Biaxial moduli of (100) and (111) grains in a silver film under thermal mismatch strain

PROBLEM

A silver film of thickness h = 500 nm is bonded to a substrate. At T₀ = 343 K the film is free of stress and the substrate is flat. The pair is then cooled uniformly to T₁ = 293 K. The film consists of columnar grains of two kinds: (100) grains, which have a cube face parallel to the substrate, and (111) grains, which have a cube body diagonal along the film normal.

Silver is face-centered cubic. Use these compiled bulk values, the room-temperature elastic constants as listed by Blaschke and the linear expansion coefficient at 293 K as listed by Kaye and Laby Online (NPL):

C₁₁ = 123.99 GPa
C₁₂ = 93.67 GPa
C₄₄ = 46.12 GPa
α_f = 18.9 ppm/K

The substrate is a model wafer, isotropic in its plane, with an assumed expansion coefficient α_s = 3 ppm/K, an assumed biaxial modulus M_s = 180 GPa and an assumed thickness h_s = 0.5 mm. Let γ be the sum of a grain's surface and interface energies per unit area. The difference between the two kinds of grain is assumed to be Δγ = γ₁₀₀ − γ₁₁₁ = 0.05 J/m², independent of strain and thickness. Results that use these assumed parameters belong to the model.

Work under four premises.

1. Strains are small and both materials are linearly elastic, with no plastic flow or creep. The elastic constants and expansion coefficients are constant between T₀ and T₁.

2. Each grain is treated as a laterally uniform layer, which is the limit of grains much wider than the film is thick. Grain boundaries and film edges are left out of the stress and the energy.

3. The top surface of the film carries no load.

4. The substrate is so much thicker than the film that its free thermal contraction sets the in-plane dimensions of the film. It bends as a thin plate with small deflection.

Find:

(a) the elastic in-plane strain of the film;
(b) the biaxial moduli M₁₀₀ and M₁₁₁, as formulas and as numbers;
(c) the stress and the elastic energy density in each kind of grain, and the condition on the elastic constants that decides which kind stores less energy;
(d) the film thickness at which the two orientations have equal total energy;
(e) the wafer curvature for each pure texture, and the area fraction of (100) grains if the curvature after cooling reads 0.007 m⁻¹.

SOLUTION

Conventions

Tensile stress and strain are positive. Indices 1, 2 and 3 refer to the cube axes of the grain under discussion. The symbol εᵢⱼ denotes the elastic strain tensor, so a shear component such as ε₂₃ is half the engineering shear strain. In these axes Hooke's law for a cubic crystal is

σ₁₁ = C₁₁ε₁₁ + C₁₂(ε₂₂ + ε₃₃),   σ₂₃ = 2C₄₄ε₂₃,   (1)

and the other components follow by cyclic exchange of the indices. The elastic energy per unit volume is

w = ½ Σ σᵢⱼεᵢⱼ,   (2)

with the sum over all nine index pairs. Define the bulk modulus B and a second shear constant C′ by

B = (C₁₁ + 2C₁₂)/3,   C′ = (C₁₁ − C₁₂)/2.

The crystal is taken to be elastically stable, meaning that w is positive for every nonzero strain. This requires B, C′ and C₄₄ to be positive. The silver data meet the requirement, with B = 103.78 GPa and C′ = 15.16 GPa.

(a) The mismatch strain

By symmetry, a cubic crystal expands equally in all directions on heating, so both kinds of grain have the same thermal strain. A detached film would change its length by the fraction α_f(T₁ − T₀). The bonded film has to follow the substrate, whose length changes by the fraction α_s(T₁ − T₀). The elastic strain e is the imposed strain minus the free thermal strain:

e = (α_s − α_f)(T₁ − T₀) = (α_f − α_s)ΔT,   (3)

where ΔT = T₀ − T₁ is the temperature drop. With the data,

e = (15.9 ppm/K) × (50 K) = 7.95 × 10⁻⁴.

The strain is tensile, because the substrate keeps the film from shrinking as far as it would alone. It has the same value in every in-plane direction, and there is no in-plane shear.

(b) The biaxial moduli

Let n be the unit normal of the film. The substrate fixes the three in-plane strain components. The other three, the normal strain e⊥ and two shears involving the normal, are free to adjust. They are set by the traction, the force per unit area on planes parallel to the surface, whose components are Σⱼ σᵢⱼnⱼ. In a laterally uniform layer, force balance makes the traction independent of depth. It is zero at the top surface, so it is zero throughout the grain.

Zero traction is also the condition that w be stationary with respect to the three free strain components. Since w is a positive definite quadratic function of the strain, there is a single such point, and it is a minimum. Any trial strain that has the right in-plane part and gives zero traction is therefore the solution. Try

εᵢⱼ = e δᵢⱼ + d nᵢnⱼ,   (4)

where δᵢⱼ is 1 for i = j and 0 otherwise. This is a strain e in every in-plane direction and a strain e⊥ = e + d along the normal. If the resulting in-plane stress σ is the same in all in-plane directions, the biaxial modulus is defined by σ = Me.

The (100) grain. Here n = (1, 0, 0), so equation (4) gives ε₁₁ = e⊥ and ε₂₂ = ε₃₃ = e, with no shear strain and hence no shear stress. The traction vanishes when

σ₁₁ = C₁₁e⊥ + 2C₁₂e = 0,

which gives

e⊥ = −(2C₁₂/C₁₁)e.   (5)

The two in-plane stresses are equal:

σ₂₂ = σ₃₃ = (C₁₁ + C₁₂)e + C₁₂e⊥.

Inserting equation (5) and dividing by e gives

M₁₀₀ = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.   (6)

The (111) grain. Here n = (1, 1, 1)/√3, so every product nᵢnⱼ equals 1/3. In the cube axes, the three diagonal strains are each e + d/3 and all off-diagonal strains are d/3. By equation (1), the diagonal stresses share one value s and the off-diagonal stresses share one value t:

s = (C₁₁ + 2C₁₂)(e + d/3) = B(3e + d),
t = 2C₄₄d/3.

Acting on any vector v, this stress tensor gives a vector with components

Σⱼ σᵢⱼvⱼ = (s − t)vᵢ + t(v₁ + v₂ + v₃).

For v = n the result is (s + 2t)n, so the traction vanishes when s + 2t = 0. Written out, the condition is

B(3e + d) + 4C₄₄d/3 = 0,

and its solution is

d = −9Be/(3B + 4C₄₄).

A vector in the film plane is perpendicular to n, so it has v₁ + v₂ + v₃ = 0, and the stress tensor multiplies it by s − t. The in-plane stress is thus the same in all in-plane directions. Using s = −2t,

σ = s − t = −3t = −2C₄₄d = 18BC₄₄e/(3B + 4C₄₄).

Dividing by e and replacing 3B by C₁₁ + 2C₁₂ gives

M₁₁₁ = 6C₄₄(C₁₁ + 2C₁₂)/(C₁₁ + 2C₁₂ + 4C₄₄).   (7)

The normal strain e + d is

e⊥ = −2e(C₁₁ + 2C₁₂ − 2C₄₄)/(C₁₁ + 2C₁₂ + 4C₄₄).   (8)

Equation (4) singles out no in-plane direction. Equations (5) to (8) therefore hold however a grain is rotated about the film normal.

Numbers for silver. Equation (6) gives

M₁₀₀ = 217.66 GPa − 141.53 GPa = 76.1 GPa.

With C₁₁ + 2C₁₂ = 311.33 GPa, equation (7) gives

M₁₁₁ = 6 × (46.12 GPa) × (311.33 GPa)/(495.81 GPa) = 173.8 GPa.

The ratio M₁₁₁/M₁₀₀ is 2.28. From equations (5) and (8), e⊥/e is −1.51 in a (100) grain and −0.884 in a (111) grain. Under the same in-plane tension both grains contract elastically along the normal, and the (100) grain contracts more.

(c) Stress and stored energy

The stresses follow from σ = Me:

σ₁₀₀ = (76.1 GPa) × 7.95 × 10⁻⁴ = 60.5 MPa,
σ₁₁₁ = (173.8 GPa) × 7.95 × 10⁻⁴ = 138 MPa.

Per kelvin of cooling, the stress rises by M(α_f − α_s), which is 1.21 MPa/K in (100) grains and 2.76 MPa/K in (111) grains.

The sum in equation (2) has the same value in any set of orthogonal axes, so evaluate it with two axes in the film plane and one along n. Each in-plane direction contributes ½σe. The normal direction contributes nothing, because its stress is zero. Hence

w = ½σe + ½σe = Me².   (9)

Since 1 Pa = 1 J/m³,

w₁₀₀ = (76.1 GPa) × (7.95 × 10⁻⁴)² = 48.1 kJ/m³,
w₁₁₁ = (173.8 GPa) × (7.95 × 10⁻⁴)² = 109.8 kJ/m³.

The difference is Δw = w₁₁₁ − w₁₀₀ = 61.7 kJ/m³.

To find what decides the sign of Δw, bring the two moduli into the same form. Equation (6) factors as (C₁₁ − C₁₂)(C₁₁ + 2C₁₂)/C₁₁. The numerator equals 6BC′ and the denominator equals B + 4C′/3, so

M₁₀₀ = 18BC′/(3B + 4C′),   M₁₁₁ = 18BC₄₄/(3B + 4C₄₄).

The two moduli are the same function of a shear constant, evaluated at C′ for the (100) grain and at C₄₄ for the (111) grain. Subtracting them over a common denominator gives

ΔM = M₁₁₁ − M₁₀₀ = 54B²(C₄₄ − C′)/[(3B + 4C₄₄)(3B + 4C′)].   (10)

In a stable crystal the denominator is positive, so ΔM has the sign of C₄₄ − C′. At equal nonzero in-plane strain, (100) grains therefore store less energy than (111) grains when

2C₄₄ > C₁₁ − C₁₂.   (11)

In terms of the Zener anisotropy ratio A = 2C₄₄/(C₁₁ − C₁₂), the condition is A > 1. For A = 1 the two energies are equal, and for A < 1 their order is reversed. Because w depends on e², the order is the same in tension and in compression.

For silver, 2C₄₄ = 92.24 GPa and C₁₁ − C₁₂ = 30.32 GPa, so A = 3.04 and condition (11) is met. Equation (10) gives ΔM = 97.6 GPa, in agreement with the difference of the moduli found in part (b).

(d) The crossover thickness

A grain's energy per unit film area is the sum of its surface and interface energies and the elastic energy in a column of height h:

f = γ + hMe².

The difference between the two orientations is

f₁₀₀ − f₁₁₁ = Δγ − hΔM e² = Δγ − hΔw.   (12)

The first term, positive by assumption, favors (111) grains and does not depend on thickness. The second favors (100) grains and grows in proportion to thickness. For the given film,

hΔw = (500 nm) × (61.7 kJ/m³) = 0.0309 J/m².

This is less than Δγ, and f₁₀₀ − f₁₁₁ = 0.0191 J/m². In the model film, the (111) orientation has the lower total energy although it stores more elastic energy.

Setting equation (12) to zero gives the crossover thickness

h_c = Δγ/(ΔM e²) = (0.05 J/m²)/(61.7 kJ/m³) = 810 nm.   (13)

At this strain, a model film thicker than h_c lowers its energy by replacing (111) grains with (100) grains. Since e is proportional to ΔT, doubling the temperature drop divides h_c by four. Solving the same balance for the temperature drop at the given thickness yields

ΔT_c = √[Δγ/(hΔM)]/(α_f − α_s) = 63.7 K.

With the same constants and premises, a drop larger than ΔT_c makes (100) the orientation of lower total energy in the 500 nm film.

The plot below shows h_c from equation (13) against the temperature drop, on a logarithmic thickness axis, with Δγ = 0.05 J/m² and α_f − α_s = 15.9 ppm/K held fixed. The curve falls as 1/ΔT² and separates films in which (111) grains have the lower total energy, below it, from those in which (100) grains do, above it. The given film, with h = 500 nm and ΔT = 50 K, lies on the (111) side and would reach the curve at ΔT_c = 63.7 K.

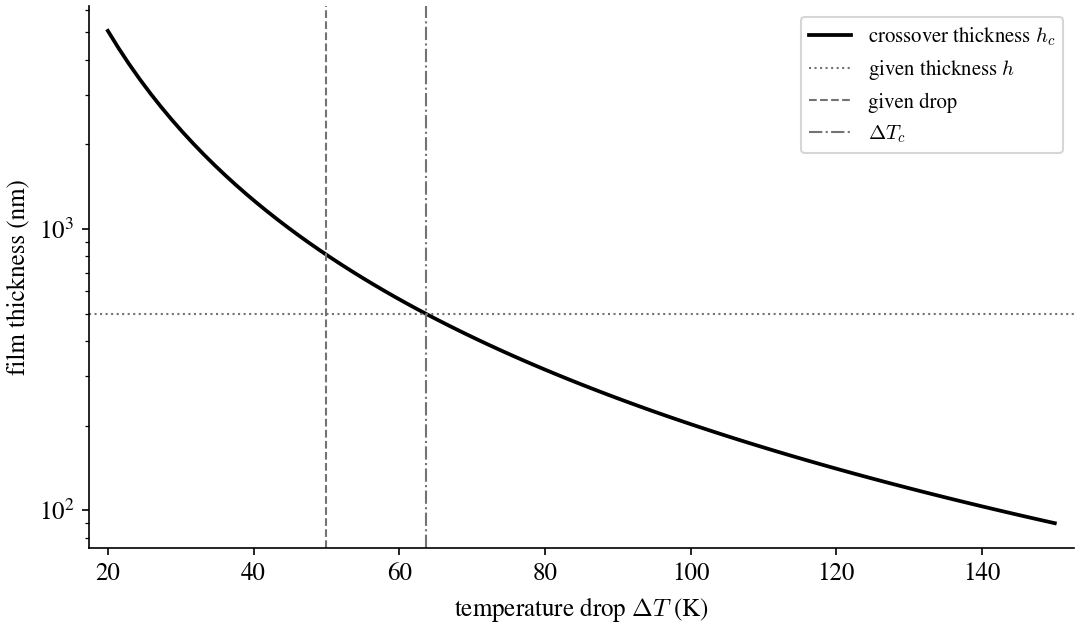

(e) Wafer curvature and texture fraction

Let a fraction x of the film area consist of (100) grains and the rest of (111) grains, evenly mixed over the wafer. By premise 2 all grains carry the same strain e, so the area-averaged stress is

σ_av = [xM₁₀₀ + (1 − x)M₁₁₁]e.   (14)

The film carries a force per unit width N = σ_av h. Measure z from the midplane of the substrate toward the film, and write the elastic in-plane strain of the substrate as ε₀ − κz. The curvature κ is then positive when the film side is concave. Since h is much smaller than h_s, the film force acts at z = h_s/2.

The substrate stress is M_s(ε₀ − κz). No external load acts on the wafer, so the total force and the total moment per unit width both vanish. Integrating from z = −h_s/2 to z = h_s/2 and adding the film gives

force:   M_s h_s ε₀ + N = 0,
moment:   −M_s κ h_s³/12 + N h_s/2 = 0.

The moment balance is Stoney's equation,

κ = 6σ_av h/(M_s h_s²).   (15)

For this wafer and film, M_s h_s²/(6h) = 15 GPa·m. Dividing each stress from part (c) by this factor gives

pure (100) film:   κ = 0.00403 m⁻¹, a radius of 248 m;
pure (111) film:   κ = 0.00921 m⁻¹, a radius of 109 m.

The same balances test premise 4. The elastic strain of the substrate at the interface is ε₀ − κh_s/2 = −4N/(M_s h_s). Its magnitude, as a fraction of e, is greatest for the pure (111) film, where it equals 4M₁₁₁h/(M_s h_s) = 0.39 %. The substrate's elastic response thus changes the imposed strain by less than 1 %.

For the given reading, equation (15) yields

σ_av = (15 GPa·m) × (0.007 m⁻¹) = 105 MPa.

The average biaxial modulus is M_av = σ_av/e = 132.1 GPa, which lies between M₁₀₀ and M₁₁₁. Solving equation (14) for x gives

x = (M₁₁₁ − M_av)/ΔM = (41.7 GPa)/(97.6 GPa) = 0.43.

In the model, the reading corresponds to a film with 43 % of its area in (100) grains and 57 % in (111) grains.